\section*{Melting heat store: limits and scaling of the Neumann solution}

\subsection*{Model and dimensional analysis}

A solid fills $x>0$ at its melting temperature $T_m$. From $t=0$ its surface is held at $T_m+\Delta T$, with $\Delta T>0$, and a melt layer $0<x<s(t)$ grows from $s(0)=0$. The premises are a sharp melting point, a planar front, constant properties, equal densities of solid and melt, and heat transport by conduction alone.

Let $k$, $\rho$ and $c$ be the conductivity, density and specific heat of the melt, $L$ the latent heat per mass, and $\alpha=k/(\rho c)$. With $\theta=(T-T_m)/\Delta T$, heat conduction and the energy balance at the front read
\begin{equation}
\theta_t=\alpha\,\theta_{xx},\qquad
\dot s=-\alpha\,\mathrm{Ste}\,\theta_x(s,t),\qquad
\mathrm{Ste}=\frac{c\,\Delta T}{L},
\end{equation}
with $\theta(0,t)=1$ and $\theta(s,t)=0$. The data are $\alpha$, $t$ and the pure number $\mathrm{Ste}$. The one length they form, up to a function of $\mathrm{Ste}$, is $\sqrt{\alpha t}$, so
\begin{equation}
s=2\lambda(\mathrm{Ste})\sqrt{\alpha t},\qquad
\theta=1-\frac{\operatorname{erf}\!\left(x/2\sqrt{\alpha t}\right)}{\operatorname{erf}\lambda}.
\end{equation}
This $\theta$ satisfies the conduction equation and both boundary values. The front balance then fixes $\lambda$:
\begin{equation}
\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\mathrm{Ste}.
\end{equation}
The left side is a product of positive increasing factors and runs from 0 to infinity, so each $\mathrm{Ste}>0$ has one root $\lambda>0$.

\subsection*{Small Ste: latent heat dominates}

Expanding the exponential and the error function gives
\begin{equation}
\mathrm{Ste}=2\lambda^2+\tfrac43\lambda^4+O(\lambda^6)
\quad\Rightarrow\quad
\lambda=\sqrt{\frac{\mathrm{Ste}}{2}}\left[1-\frac{\mathrm{Ste}}{6}+O(\mathrm{Ste}^2)\right].
\end{equation}
To leading order $s=\sqrt{2k\,\Delta T\,t/(\rho L)}$. The specific heat has dropped out; it enters through the correction, which slows the front.

\subsection*{Large Ste: sensible heat dominates}

For large $\lambda$, $\sqrt\pi\,\lambda e^{\lambda^2}(1-\operatorname{erf}\lambda)=1-1/(2\lambda^2)+O(\lambda^{-4})$. The root condition becomes
\begin{equation}
\sqrt\pi\,\lambda e^{\lambda^2}=\mathrm{Ste}+1-\frac{1}{2\lambda^2}+O(\lambda^{-4}).
\end{equation}
Dropping the terms that vanish and squaring gives
\begin{equation}
\lambda\simeq\sqrt{\tfrac12\,W\!\left(\frac{2(\mathrm{Ste}+1)^2}{\pi}\right)},
\end{equation}
where $W$ is the principal Lambert function. The leading law has $\mathrm{Ste}$ in place of $\mathrm{Ste}+1$. Taking its logarithm, with $\ell=\ln(\mathrm{Ste}/\sqrt\pi)$, gives $\lambda^2=\ell-\tfrac12\ln\ell+o(1)$: the depth grows as the root of a logarithm.

\begin{center}
\begin{tabular}{cccc}
Ste & $\lambda$ (root) & small-Ste form & large-Ste form\\ \hline
0.1 & 0.220 & 0.220 & 0.489\\
1 & 0.620 & 0.589 & 0.696\\
5 & 1.06 & 0.264 & 1.07
\end{tabular}
\end{center}

Both forms include their leading correction.

\subsection*{Each parameter in turn}

Differentiating the root condition gives the local exponent
\begin{equation}
n=\frac{d\ln\lambda}{d\ln\mathrm{Ste}}=\frac{1}{1+2\lambda^2+2\lambda^2/\mathrm{Ste}}.
\end{equation}
It tends to $\tfrac12-\mathrm{Ste}/6$ for small $\mathrm{Ste}$ and to $1/(1+2\lambda^2)$ for large $\mathrm{Ste}$. The exponents of $s$, with the other parameters fixed, follow:

\begin{center}
\begin{tabular}{cccc}
Parameter & Exponent & $\mathrm{Ste}\to0$ & $\mathrm{Ste}\to\infty$\\ \hline
$\Delta T$ & $n$ & $1/2$ & $0$\\
$L$ & $-n$ & $-1/2$ & $0$\\
$c$ & $n-1/2$ & $0$ & $-1/2$\\
$k,\ t$ & $1/2$ & $1/2$ & $1/2$\\
$\rho$ & $-1/2$ & $-1/2$ & $-1/2$
\end{tabular}
\end{center}

\subsection*{Where the crossovers lie}

\textbf{Heat content.} Integrating $\theta$ over the melt gives the ratio of sensible to latent heat stored:
\begin{equation}
\frac{Q_{\rm sens}}{Q_{\rm lat}}=\frac{\mathrm{Ste}}{s}\int_0^s\theta\,dx
=\mathrm{Ste}\,\frac{1-e^{-\lambda^2}}{\sqrt\pi\,\lambda\operatorname{erf}\lambda}=e^{\lambda^2}-1.
\end{equation}
The two are equal at $\lambda^2=\ln2$, hence at
\begin{equation}
\mathrm{Ste}_\times=2\sqrt{\pi\ln2}\;\operatorname{erf}\sqrt{\ln2},
\end{equation}
which is 2.25.

\textbf{Choice of formula.} At $\mathrm{Ste}$ = 1.33 the corrected small-Ste form lies below the root by as much as the corrected large-Ste form lies above it.

$\mathrm{Ste}$ is the only parameter on which $\lambda$ depends, and the figure plots the root against it together with both corrected forms. The small-Ste form follows the root on the left and turns downward to the right of the marked value of equal errors, while the large-Ste form levels off above the root on the left and approaches it on the right.

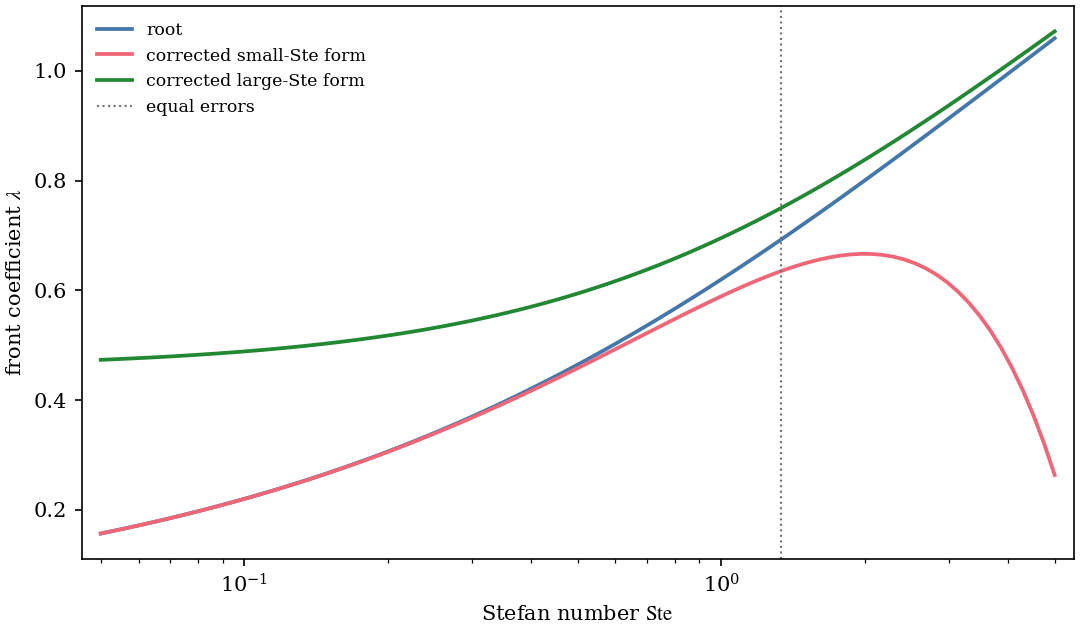

\textbf{Cavity thickness.} Let the cavity have thickness $H$ and an insulated back wall. The remaining solid stays at $T_m$ and carries no heat flux, so the solution above holds unchanged until the front reaches the wall at
\begin{equation}
t_H=\frac{H^2}{4\lambda^2\alpha}
=\frac{\rho L H^2}{2k\,\Delta T}\left[1+\frac{\mathrm{Ste}}{3}+O(\mathrm{Ste}^2)\right].
\end{equation}

\subsection*{Numbers for a model Bi--In--Sn store}

The model alloy has assumed values $k$ = 20 W/(m K), $\rho$ = 8000 kg/m$^3$, $c$ = 250 J/(kg K) and $L$ = 30 kJ/kg. The cavity is 20 mm thick and $\Delta T$ = 20 K. The results belong to this model.

\begin{itemize}
\item $\alpha$ = 10 mm$^2$/s and $\mathrm{Ste}$ = 0.167, below $\mathrm{Ste}_\times$.
\item The leading small-Ste law gives $\lambda$ = 0.2887, its correction 0.2807, and the root 0.2811.
\item After 10 s the melt is 5.62 mm deep.
\item The front reaches the back wall after 127 s.
\item The sensible-to-latent ratio is 0.0822. At $t_H$ the store holds $\rho L H e^{\lambda^2}$ = 519 J/cm$^2$, counted from solid at $T_m$.
\item Equal sensible and latent heat would require $\Delta T=\mathrm{Ste}_\times L/c$ = 270 K.
\end{itemize}